\section*{Question}

\textbf{How do I get the gas temperature from a Boltzmann plot of the H$_2$ Fulcher-$\alpha$ Q lines?}

I have the integrated signals of the first five Q lines of one Fulcher-$\alpha$ band, recorded in a low-pressure hydrogen plasma. Should I divide them by $\nu^4$, $\nu^3$ or $\nu$ before taking the logarithm, and what else belongs in the denominator? What would change in absorption, and which level is the most populated? Finally, how is the temperature from the slope related to the gas temperature, and which rotational constants enter, given that three electronic states are involved?

\section*{Answer}

Divide by the line strength, by the nuclear-spin weight, and by $\nu^4$ for emitted power, $\nu^3$ for photon counts or $\nu(1-\rho)$ for the integrated absorption coefficient. Here $\rho<1$ is the ratio of the upper to the lower population per sublevel, and $1-\rho$ accounts for stimulated emission (part 4). The slope then gives the rotational temperature of the state in which the transition starts. Converting it to a gas temperature takes a model of the excitation, which is set up in part 6.

\subsection*{1. Conventions and premises}

The formulas are in SI units, $\nu$ is the vacuum wavenumber, and term values are wavenumbers too. A prime marks the upper state of the observed line, a double prime its lower state, and the index $X$ the electronic ground state. The quantum number $J$ denotes the angular momentum without electron and nuclear spin ($N$ in the notation of Hund's case b). Its projections on the laboratory axis and on the molecular axis are $M$ and $\Lambda$.

\begin{itemize}
\item[P1.] The wave function is a product of electronic, vibrational, rotational and spin factors. Radiative transitions are of electric dipole type, with a vibronic moment $\mu$ that does not depend on $J$. Each line is summed over its spin components.
\item[P2.] Each vibronic state is a rigid rotor, $F(J)=BJ(J+1)$. Terms independent of $J$ are included in the band origin $\nu_0$.
\item[P3.] The model of the Fulcher system has two identical nuclei of spin $1/2$ and three assumed terms: a ground state $^1\Sigma_g^+$, an upper state $^3\Pi_u$ and a lower state $^3\Sigma_g^+$.
\item[P4.] The gas is a uniform column of length $L$. All sublevels of a rotational level are equally populated, so the emission is isotropic.
\item[P5.] The lines are narrow and separate, and the signals are corrected for the detector response. In emission the column is optically thin: neither absorption nor stimulated emission alters the escaping light.
\end{itemize}

By P2, a Q line ($J'=J''=J$) lies at
\begin{equation}
\nu_J=\nu_0+(B'-B'')J(J+1).
\label{eq:position}
\end{equation}

\subsection*{2. Line strengths and nuclear-spin weights}

The normalised rotational functions are $\sqrt{(2J+1)/8\pi^2}\,D^{J*}_{M\Lambda}$, where $D$ is a Wigner rotation matrix. The laboratory components of the dipole operator follow from the molecular ones as $\hat\mu_p=\sum_q D^{1*}_{pq}\hat\mu_q$. The integral of three rotation matrices over all orientations is a product of two $3j$ symbols, so that
\begin{equation}
|\langle\hat\mu_p\rangle|^2=\mu^2(2J'+1)(2J''+1)
\begin{pmatrix}J'&1&J''\\-M'&p&M''\end{pmatrix}^2
\begin{pmatrix}J'&1&J''\\-\Lambda'&q&\Lambda''\end{pmatrix}^2 ,
\label{eq:element}
\end{equation}
with $q=\Lambda'-\Lambda''$. By the orthogonality relation, the first squared symbol sums to 1 over $M'$, $M''$ and $p$. We write the summed squared matrix element as $\mu^2S$, which defines the H\"onl--London factor $S$.

The $\Pi$ levels of definite parity are the sum and difference of the $\Lambda=\pm1$ functions, divided by $\sqrt2$. Call them $\Pi^\pm$ when their parity is $\pm(-1)^J$, with $J\ge1$. A $\Sigma^+$ level has parity $(-1)^J$. A dipole transition reverses parity and changes $J$ by at most 1, so $\Pi^-$ connects to $\Sigma^+$ through Q lines, and $\Pi^+$ through P and R lines.

The two amplitudes from $\Lambda=\pm1$ have equal magnitude. They cancel in the forbidden combination and add in the allowed one, which multiplies the square by $(2/\sqrt2)^2=2$:
\begin{equation}
S=2(2J'+1)(2J''+1)\begin{pmatrix}J'&1&J''\\-1&1&0\end{pmatrix}^2 .
\end{equation}
For $J''=J'$ the squared symbol equals $1/[2(2J'+1)]$. Inserting this and the corresponding values for $J''=J'+1$ (P) and $J''=J'-1$ (R) gives
\begin{equation}
S_Q=2J'+1,\qquad S_P=J',\qquad S_R=J'+1 .
\label{eq:HL}
\end{equation}

Exchanging the nuclei multiplies the spatial wave function by its parity, times $+1$ for a $g$ state or $-1$ for a $u$ state. This product is $(-1)^J$ for both $\Sigma_g^+$ and $\Pi_u^-$. The Pauli principle requires the complete function to change sign. Even $J$ therefore goes with the antisymmetric nuclear singlet and odd $J$ with the symmetric triplet, and the weights in these states are
\begin{equation}
g=1\quad(J\text{ even}),\qquad g=3\quad(J\text{ odd}).
\label{eq:weights}
\end{equation}
The dipole operator does not act on spins, so both levels of a line have the same $g$.

\subsection*{3. Emission}

A set of rotational levels is said to have the temperature $T_{\rm rot}$ if its number densities obey
\begin{equation}
n(J)=C\,g\,(2J+1)\exp\!\left[-\frac{hcF(J)}{k_BT_{\rm rot}}\right].
\label{eq:boltz}
\end{equation}
The constant $C$ contains the total density, the partition function and the electron-spin multiplicity.

The spontaneous dipole rate between two sublevels is $\omega^3|\langle\hat{\boldsymbol\mu}\rangle|^2/(3\pi\varepsilon_0\hbar c^3)$. Put $\omega=2\pi c\nu$, sum over the lower sublevels and average over the $2J'+1$ upper ones:
\begin{equation}
A=\frac{16\pi^3\nu^3\mu^2}{3\varepsilon_0h}\,\frac{S}{2J'+1}.
\label{eq:A}
\end{equation}
Each photon carries the energy $hc\nu$. By P4 and P5 the photons spread evenly over the solid angle $4\pi$ and the contributions along the column add. The radiance integrated over the line is thus
\begin{equation}
I=\frac{L}{4\pi}\,hc\nu\,A\,n'
=\frac{4\pi^2cL\mu^2}{3\varepsilon_0}\,\nu^4S\,\frac{n'}{2J'+1}.
\label{eq:I}
\end{equation}
When Eq.~\eqref{eq:boltz} is inserted, the factor $2J'+1$ cancels. Dividing by $g\nu^4S$ and taking the logarithm leaves
\begin{equation}
\ln\frac{I}{g\,\nu^4S}=\text{const}-\frac{hcF'(J')}{k_BT'_{\rm rot}} .
\label{eq:energy}
\end{equation}
The photon signal $\Phi$ is proportional to $I/(hc\nu)$ and has one power of $\nu$ fewer:
\begin{equation}
\ln\frac{\Phi}{g\,\nu^3S}=\text{const}-\frac{hcF'(J')}{k_BT'_{\rm rot}} .
\label{eq:photon}
\end{equation}
Plotted against $F'$, either left side is a straight line of slope $-hc/(k_BT'_{\rm rot})$. The argument of each logarithm is measured in an arbitrary fixed unit. That unit, $L$, $\mu$ and the absolute calibration shift the intercept and leave the slope unchanged. Omitting $g$ would raise the odd-$J$ points of the Q branch by $\ln3$ relative to the even ones.

\subsection*{4. Absorption}

Define the absorption coefficient $\alpha(\nu)$ by the transmission $\exp(-\alpha L)$ of a weak beam. For an energy density $u$ per unit wavenumber, the rates of absorption and stimulated emission per molecule are $\mathcal B_\uparrow u$ and $\mathcal B_\downarrow u$. The Einstein relations read
\begin{equation}
A=8\pi hc\nu^3\mathcal B_\downarrow,\qquad
(2J''+1)\mathcal B_\uparrow=(2J'+1)\mathcal B_\downarrow .
\end{equation}
A beam whose spectrum is flat across the line carries the spectral flux $cu$. It loses the power $hc\nu\,u\,(n''\mathcal B_\uparrow-n'\mathcal B_\downarrow)$ per unit volume, and this loss equals $cu\int\alpha\,d\nu$. With Eq.~\eqref{eq:A} it follows that
\begin{equation}
\int\alpha\,d\nu=\frac{2\pi^2\mu^2}{3\varepsilon_0hc}\,\nu S\,\frac{n''}{2J''+1}\,(1-\rho),
\qquad
\rho=\frac{n'(2J''+1)}{n''(2J'+1)} .
\end{equation}
The factor $1-\rho$ accounts for stimulated emission. For $\rho<1$, inserting Eq.~\eqref{eq:boltz} for the lower state gives
\begin{equation}
\ln\frac{\int\alpha\,d\nu}{g\,\nu S\,(1-\rho)}=\text{const}-\frac{hcF''(J'')}{k_BT''_{\rm rot}} .
\label{eq:abs}
\end{equation}
Dropping $1-\rho$ shifts a point by $\ln(1-\rho)$, which tends to $-\rho$ for $\rho\ll1$. Absorption thus measures the temperature of the lower state, and emission that of the upper state.

\subsection*{5. The population maximum}

Set $\beta=hcB/(k_BT_{\rm rot})$. By Eq.~\eqref{eq:boltz}, $n/g$ is proportional to the envelope $w(J)=(2J+1)e^{-\beta J(J+1)}$. Treating $J$ as continuous,
\begin{equation}
\frac{dw}{dJ}=\left[2-\beta(2J+1)^2\right]e^{-\beta J(J+1)} .
\end{equation}
The bracket changes sign once, from positive to negative, at $2J+1=\sqrt{2/\beta}$. The envelope therefore peaks at
\begin{equation}
J_{\max}=\sqrt{\frac{k_BT_{\rm rot}}{2hcB}}-\frac12 .
\label{eq:peak}
\end{equation}
Among levels of equal $g$, the most populated one is an allowed level next to $J_{\max}$. Since $S_Q=2J+1$, the quantity $\Phi/(g\nu^3)$ of the Q lines follows the same envelope.

\subsection*{6. From the upper state to the gas}

The low-pressure plasma is described by four further premises.

\begin{itemize}
\item[E1.] The ground-state molecules occupy one vibrational level. Their rotational populations obey Eq.~\eqref{eq:boltz} at the translational temperature $T_{\rm gas}$.
\item[E2.] The upper state is in a steady state and is filled by direct electron impact from that level. There are no cascades and no collisions that change $J$ before emission.
\item[E3.] The electrons are isotropic, and a collision leaves the molecular axis and the nuclear spins unchanged while it lasts. Its amplitude depends on the orientation of the axis as a dipole matrix element does (rank one). Its strength, summed over electron spins and averaged over electron energies, is independent of $J$.
\item[E4.] The total loss rate $\Gamma$ of an upper level is independent of $J$.
\end{itemize}

By E3 the orientation integral is that of Eq.~\eqref{eq:element}. The rate coefficient from a ground level $J$, averaged over its sublevels, is then proportional to $S/(2J+1)$. For $J\ge1$, Eq.~\eqref{eq:HL} gives the strengths $J-1$, $2J+1$ and $J+2$ for $J'=J-1$, $J$ and $J+1$, and their sum is $2(2J+1)$. In terms of the total rate coefficient $K_0$,
\begin{equation}
K(J\to J')=K_0\,\frac{S}{2(2J+1)} .
\end{equation}

Conservation of nuclear spin requires $J'-J$ to be even for a $\Pi_u^-$ level, by Eq.~\eqref{eq:weights}, and rank one requires $|J'-J|\le1$. Each level that emits a Q line is therefore fed from the single ground level $J=J'$. Its rate coefficient is $K_0/2$, the same for every $J\ge1$. With the electron density $n_e$, the balance of gain and loss reads
\begin{equation}
\Gamma\,n'(J)=\tfrac12K_0n_e\,n_X(J).
\label{eq:balance}
\end{equation}
Using E1 and E4,
\begin{equation}
n'(J)\propto g\,(2J+1)\exp\!\left[-\frac{hcB_XJ(J+1)}{k_BT_{\rm gas}}\right].
\end{equation}
This has the form of Eq.~\eqref{eq:boltz}, although no collisions thermalise the upper state. Equating the exponents gives $B'/T'_{\rm rot}=B_X/T_{\rm gas}$, that is,
\begin{equation}
\boxed{\,T_{\rm gas}=T'_{\rm rot}\,\frac{B_X}{B'}\,}
\label{eq:gas}
\end{equation}
The constant in the numerator belongs to the lower state of the \emph{excitation} step. The constant $B''$ of the state in which the emission ends enters through the line positions, Eq.~\eqref{eq:position}. Equivalently, a plot against $B_XJ(J+1)$ has the slope $-hc/(k_BT_{\rm gas})$.

Equations~\eqref{eq:energy}, \eqref{eq:photon} and \eqref{eq:abs} hold under P1--P5 for populations of the form \eqref{eq:boltz}, and Eq.~\eqref{eq:gas} needs E1--E4 in addition. If E4 is replaced by a known loss rate $\Gamma_J$, Eq.~\eqref{eq:balance} shows that $\Gamma_Jn'(J)$ follows the ground distribution, so $\ln\Gamma_J$ must be added to the ordinate. When the Q line is itself the sole loss channel, $\Gamma_J=A\propto\nu_J^3$, and the ordinate becomes $\ln[\Phi/(gS)]$.

\subsection*{7. Numerical illustration}

Take a hydrogen-like model molecule with the assumed round constants $B_X=60$~cm$^{-1}$, $B'=30$~cm$^{-1}$, $B''=33$~cm$^{-1}$ and $\nu_0=16600$~cm$^{-1}$. The photon counts in the table are made-up readings, and the results belong to this model. The last column is the ordinate of Eq.~\eqref{eq:photon}, $y_J=\ln\{\Phi/[gS(\nu_J/\nu_0)^3]\}$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
Line & $g$ & $S$ & $\nu_J$ (cm$^{-1}$) & $F'$ (cm$^{-1}$) & $\Phi$ (counts) & $y_J$\\
\hline
Q(1) & 3 & 3 & 16594 & 60 & 10000 & 7.014\\
Q(2) & 1 & 5 & 16582 & 180 & 3100 & 6.433\\
Q(3) & 3 & 7 & 16564 & 360 & 5500 & 5.574\\
Q(4) & 1 & 9 & 16540 & 600 & 750 & 4.434\\
Q(5) & 3 & 11 & 16510 & 900 & 640 & 2.981\\
\hline
\end{tabular}
\end{center}

With $x_J=J(J+1)$, whose mean is $\bar x=14$, the line to be fitted is $y_J=\text{const}-\beta x_J$. Least squares with equal weights gives
\begin{equation}
\beta=-\frac{\sum_J(x_J-\bar x)\,y_J}{\sum_J(x_J-\bar x)^2}=0.1438,
\end{equation}
and the largest residual in $y_J$ has the magnitude 0.0092.

Equation~\eqref{eq:peak} puts the maximum of the envelope at $J_{\max}=1.36$. Accordingly $\Phi/(g\nu^3)$ is largest for Q(1) and falls from there on. The raw count of Q(3) exceeds that of Q(2) because of the nuclear-spin weight.

With $hc/k_B=1.439$~cm\,K, the two temperatures are
\begin{equation}
T'_{\rm rot}=\frac{hcB'}{k_B\beta}=300\ \text{K},
\qquad
T_{\rm gas}=T'_{\rm rot}\,\frac{B_X}{B'}=600\ \text{K}.
\end{equation}
Replacing E4 by $\Gamma_J\propto\nu_J^3$ and fitting $\ln[\Phi/(gS)]$ gives 598~K, which is lower by 0.38\,\%. Under E1--E4 the model gas is at 600~K, twice the rotational temperature of the emitting state, because excitation copies the ground-state populations onto levels with half the spacing.

Compared with the Boltzmann plot against the upper-state term values $B'J(J+1)$, the plot of the same five ordinates $y_J$ against the ground-state values $B_XJ(J+1)$ falls half as steeply, for $B'=30$~cm$^{-1}$ and $B_X=60$~cm$^{-1}$. In the figure both sets of points run from Q(1) at the top to Q(5) at the bottom, and the two fitted lines share one intercept. The steeper line gives $T'_{\rm rot}=300$~K, and the shallower one gives $T_{\rm gas}=600$~K under E1--E4.

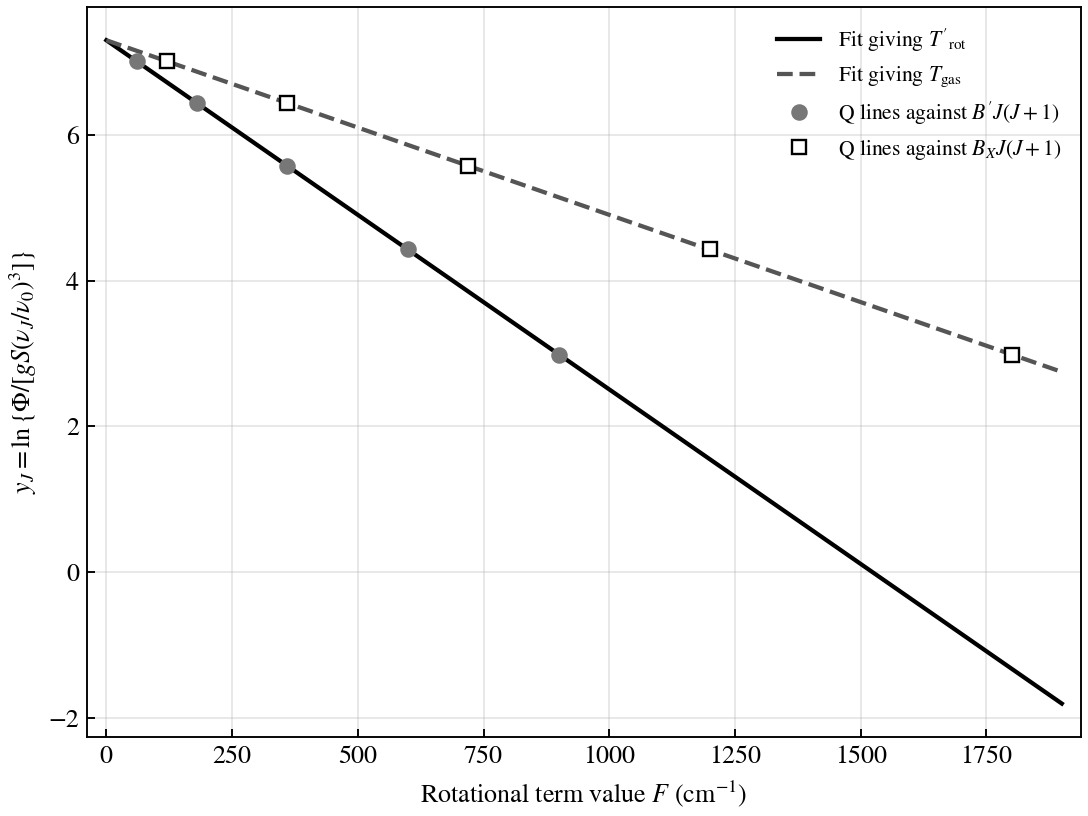

